# Ferromagnetic resonance of an ellipsoid and its thin-film limits

A uniformly magnetised ellipsoid in a static field $H$ along its principal axis $z$ has the resonance frequency

$$
\omega^2=(\gamma\mu_0)^2\,[H+(N_x-N_z)M_s]\,[H+(N_y-N_z)M_s].
$$

Two derivations follow. The first solves a classical equation of motion, and the second finds the energy levels of a large quantum spin. The result is then evaluated for a model free layer of a magnetic tunnel junction.

## Premises and conventions

SI units are used. $\mathbf M$ is the magnetisation, $M_s$ its fixed magnitude, and $H$ the applied field, before the demagnetising field is added. The gyromagnetic ratio is $\gamma=g\mu_B/\hbar>0$, and the magnetic moment points opposite to the spin.

A uniformly magnetised ellipsoid has a uniform demagnetising field. Along the principal axes it is

$$
\mathbf H_d=-(N_xM_x,\;N_yM_y,\;N_zM_z),\qquad N_x+N_y+N_z=1 .
$$

Crystalline and interface anisotropy and damping are set to zero. The magnetisation stays uniform, and its field is magnetostatic. With $V$ the volume, the energy is

$$
E=\mu_0V\left[-HM_z+\tfrac12\left(N_xM_x^2+N_yM_y^2+N_zM_z^2\right)\right].
$$

Two abbreviations are used throughout:

$$
H_1=H+(N_x-N_z)M_s,\qquad H_2=H+(N_y-N_z)M_s .
$$

For small transverse components, $M_z\approx M_s-(M_x^2+M_y^2)/(2M_s)$. To second order the energy becomes

$$
E=E_0+\frac{\mu_0V}{2M_s}\left(H_1M_x^2+H_2M_y^2\right).
$$

The state $\mathbf M=M_s\hat{\mathbf z}$ is therefore a local minimum when $H_1>0$ and $H_2>0$. Both conditions are assumed from here on.

## First derivation: the linearised torque equation

The undamped equation of motion is

$$
\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times(H\hat{\mathbf z}+\mathbf H_d).
$$

Write $\mathbf M=(m_x,m_y,M_s)$, which is correct to first order in $m_x$ and $m_y$. The total field is then

$$
(-N_xm_x,\;-N_ym_y,\;H-N_zM_s).
$$

The $x$ component of the equation of motion gives

$$
\dot m_x=-\gamma\mu_0\left[m_y(H-N_zM_s)+M_sN_ym_y\right]=-\gamma\mu_0H_2\,m_y .
$$

The $y$ component gives

$$
\dot m_y=-\gamma\mu_0\left[-M_sN_xm_x-m_x(H-N_zM_s)\right]=+\gamma\mu_0H_1\,m_x .
$$

The $z$ component of the torque is of second order, so $M_z$ is constant at this order. Differentiating the first equation and inserting the second yields

$$
\ddot m_x=-(\gamma\mu_0)^2H_1H_2\,m_x .
$$

This is harmonic motion with

$$
\boxed{\;\omega=\gamma\mu_0\sqrt{H_1H_2}\;}
$$

which is the stated formula. The motion itself is

$$
m_x=m_0\cos\omega t,\qquad m_y=m_0\sqrt{\frac{H_1}{H_2}}\,\sin\omega t .
$$

The magnetisation precesses counterclockwise when viewed with $z$ pointing towards the observer. Its transverse path is an ellipse, with the smaller amplitude along the axis of larger stiffness.

## Second derivation: level spacing of a large spin

Let all electron spins of the ellipsoid form one total spin of quantum number $S$, with dimensionless operators $S_x,S_y,S_z$ obeying $[S_x,S_y]=iS_z$ and its cyclic forms. The saturated moment fixes $S$, and the magnetisation becomes an operator:

$$
M_sV=\gamma\hbar S,\qquad M_j=-\frac{M_s}{S}\,S_j .
$$

Inserting this in the energy gives the Hamiltonian

$$
\mathcal H=\hbar\gamma\mu_0\left[HS_z+\frac{M_s}{2S}\left(N_xS_x^2+N_yS_y^2+N_zS_z^2\right)\right].
$$

Magnetisation along $+z$ corresponds to $S_z=-S$. Excitations from that state are counted by a boson number $n=a^\dagger a$ through the Holstein–Primakoff representation

$$
S_z=-S+n,\qquad S_+=a^\dagger\sqrt{2S-n},\qquad S_-=\sqrt{2S-n}\;a .
$$

Now let $S$ grow at fixed $n$, so that $\sqrt{2S-n}\to\sqrt{2S}$. Define

$$
q=\frac{a+a^\dagger}{\sqrt2},\qquad p=\frac{a-a^\dagger}{i\sqrt2},\qquad [q,p]=i .
$$

To leading order the transverse operators are $S_x=\sqrt S\,q$ and $S_y=-\sqrt S\,p$. The longitudinal one satisfies

$$
S_z^2=S^2-2Sn+n^2,\qquad n=\tfrac12(q^2+p^2-1).
$$

The term $n^2$ enters $\mathcal H$ with the factor $M_sN_z/(2S)$ and vanishes as $S\to\infty$. What remains is

$$
\mathcal H=\text{const}+\hbar\gamma\mu_0\left[\frac{H-N_zM_s}{2}(q^2+p^2)+\frac{M_s}{2}\left(N_xq^2+N_yp^2\right)\right].
$$

Collecting the coefficients of $q^2$ and $p^2$ gives

$$
\mathcal H=\text{const}+\frac{\hbar\gamma\mu_0}{2}\left(H_1q^2+H_2p^2\right).
$$

The rescaling $q=(H_2/H_1)^{1/4}Q$, $p=(H_1/H_2)^{1/4}P$ preserves the commutator, $[Q,P]=i$, and makes the two coefficients equal:

$$
\mathcal H=\text{const}+\frac{\hbar\gamma\mu_0}{2}\sqrt{H_1H_2}\,\left(Q^2+P^2\right).
$$

Since $Q^2+P^2$ has the eigenvalues $2\nu+1$ with $\nu=0,1,2,\dots$, adjacent levels are separated by $\hbar\gamma\mu_0\sqrt{H_1H_2}$.

A weak alternating field along $x$ couples to $S_x$, hence to $Q$. The operator $Q$ connects level $\nu$ to levels $\nu\pm1$. Absorption therefore requires $\hbar\omega=\hbar\gamma\mu_0\sqrt{H_1H_2}$, which reproduces the first result without solving an equation of motion.

## Sphere and thin film

For a sphere $N_x=N_y=N_z=\tfrac13$. Both stiffness fields equal $H$, and $M_s$ drops out:

$$
\omega=\gamma\mu_0H .
$$

A film is the limit of a flat spheroid. Let $r<1$ be the ratio of its thickness to its diameter. With lengths measured in units of the equatorial semi-axis, the ellipsoid integral for the factor along the normal is

$$
N_\perp=\frac r2\int_0^\infty\frac{ds}{(s+r^2)^{3/2}(s+1)} .
$$

The substitution $s+r^2=u^2$ and partial fractions give

$$
N_\perp=\frac{1}{1-r^2}\left[1-\frac{r\arccos r}{\sqrt{1-r^2}}\right].
$$

The two in-plane factors are $N_\parallel=(1-N_\perp)/2$. The difference that enters the resonance formula is

$$
D=N_\perp-N_\parallel=\frac{3N_\perp-1}{2}=1-\frac{3\pi}{4}r+O(r^2).
$$

**Field in the plane.** Let the normal be $x$, so that $N_x=N_\perp$ and $N_y=N_z=N_\parallel$. Then $H_1=H+DM_s$ and $H_2=H$. As $r\to0$,

$$
\omega=\gamma\mu_0\sqrt{H(H+M_s)},\qquad H>0 .
$$

**Field along the normal.** Now $N_z=N_\perp$ and $N_x=N_y=N_\parallel$, so $H_1=H_2=H-DM_s$. As $r\to0$,

$$
\omega=\gamma\mu_0(H-M_s),\qquad H>M_s .
$$

## A model free layer at fixed frequency

Consider a model free layer driven at 10 GHz, with assumed $g=$ 2 and assumed saturation magnetisation 10⁶ A/m, so that $\mu_0M_s$ is 1.26 T. Its shape is a flat spheroid of assumed diameter 100 nm and assumed central thickness 2 nm.

Define $H_0=\omega/(\gamma\mu_0)$. Solving the in-plane formula for its positive root, and the normal formula directly, gives

$$
H_{\text{plane}}=-\frac{DM_s}{2}+\sqrt{\frac{D^2M_s^2}{4}+H_0^2},\qquad H_{\text{normal}}=H_0+DM_s .
$$

The film has $D=1$, while the model free layer has $D=$ 0.954. A sphere with the same $g$ resonates at $H_0$.

Solving the resonance formulas for the field can be repeated at every drive frequency, and the plot shows the result for the sphere and the film limit $D=1$, with $g=$ 2 and $M_s=$ 10⁶ A/m held fixed. The line for the normal field runs parallel to that of the sphere, higher by $\mu_0M_s$, while the in-plane curve stays below the sphere and starts out flat. The vertical line marks the drive at 10 GHz, where the three curves give the sphere and film entries of the table.

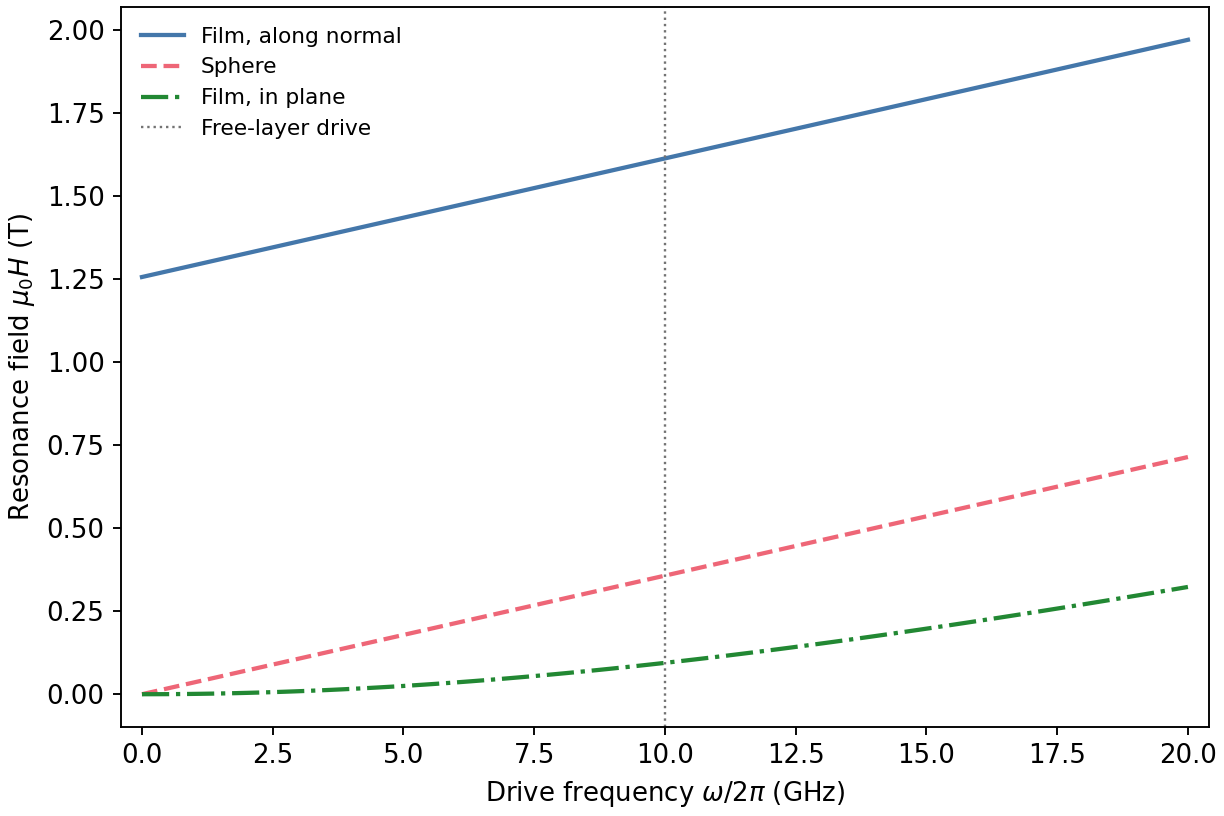

| Shape and field direction | Resonance field $\mu_0H$ (T) |
|---|---|
| Sphere | 0.357 |
| Film, in plane | 0.0945 |
| Film, along normal | 1.61 |
| Free layer, in plane | 0.0984 |
| Free layer, along normal | 1.56 |

The finite diameter raises the in-plane resonance field and lowers the normal one, because it reduces $D$. For the film magnetised in plane, the ratio of in-plane to out-of-plane precession amplitude is $\sqrt{(H+M_s)/H}=$ 3.78.

The spheroid has volume $V=\pi d^2t/6$, with $d$ its diameter and $t$ its central thickness. The corresponding spin is $S=M_sV/(\gamma\hbar)=$ 5.65 × 10⁵, the large parameter of the second derivation.

## What each route assumes

Both routes assume an ellipsoid with uniform magnetisation of fixed magnitude, a magnetostatic demagnetising field, and a static field along a principal axis. Both set anisotropy and damping to zero and take $H_1,H_2>0$.

The torque route further assumes:

- the classical equation $\dot{\mathbf M}=-\gamma\mu_0\mathbf M\times\mathbf H$ for the total field;
- transverse components small enough that their squares and products can be dropped from the equation of motion.

It requires neither a value of $S$ nor quantised energy levels.

The quantum route further assumes:

- one total spin $S$, with the demagnetising energy written as a quadratic form in its components;
- the spin commutation relations, and the limit $S\to\infty$ at fixed excitation number;
- a weak transverse drive that induces transitions between adjacent levels.

It replaces the classical equation of motion by commutators and a spectrum. The classical small-amplitude condition corresponds to $n\ll S$, since $M_z=M_s(1-n/S)$.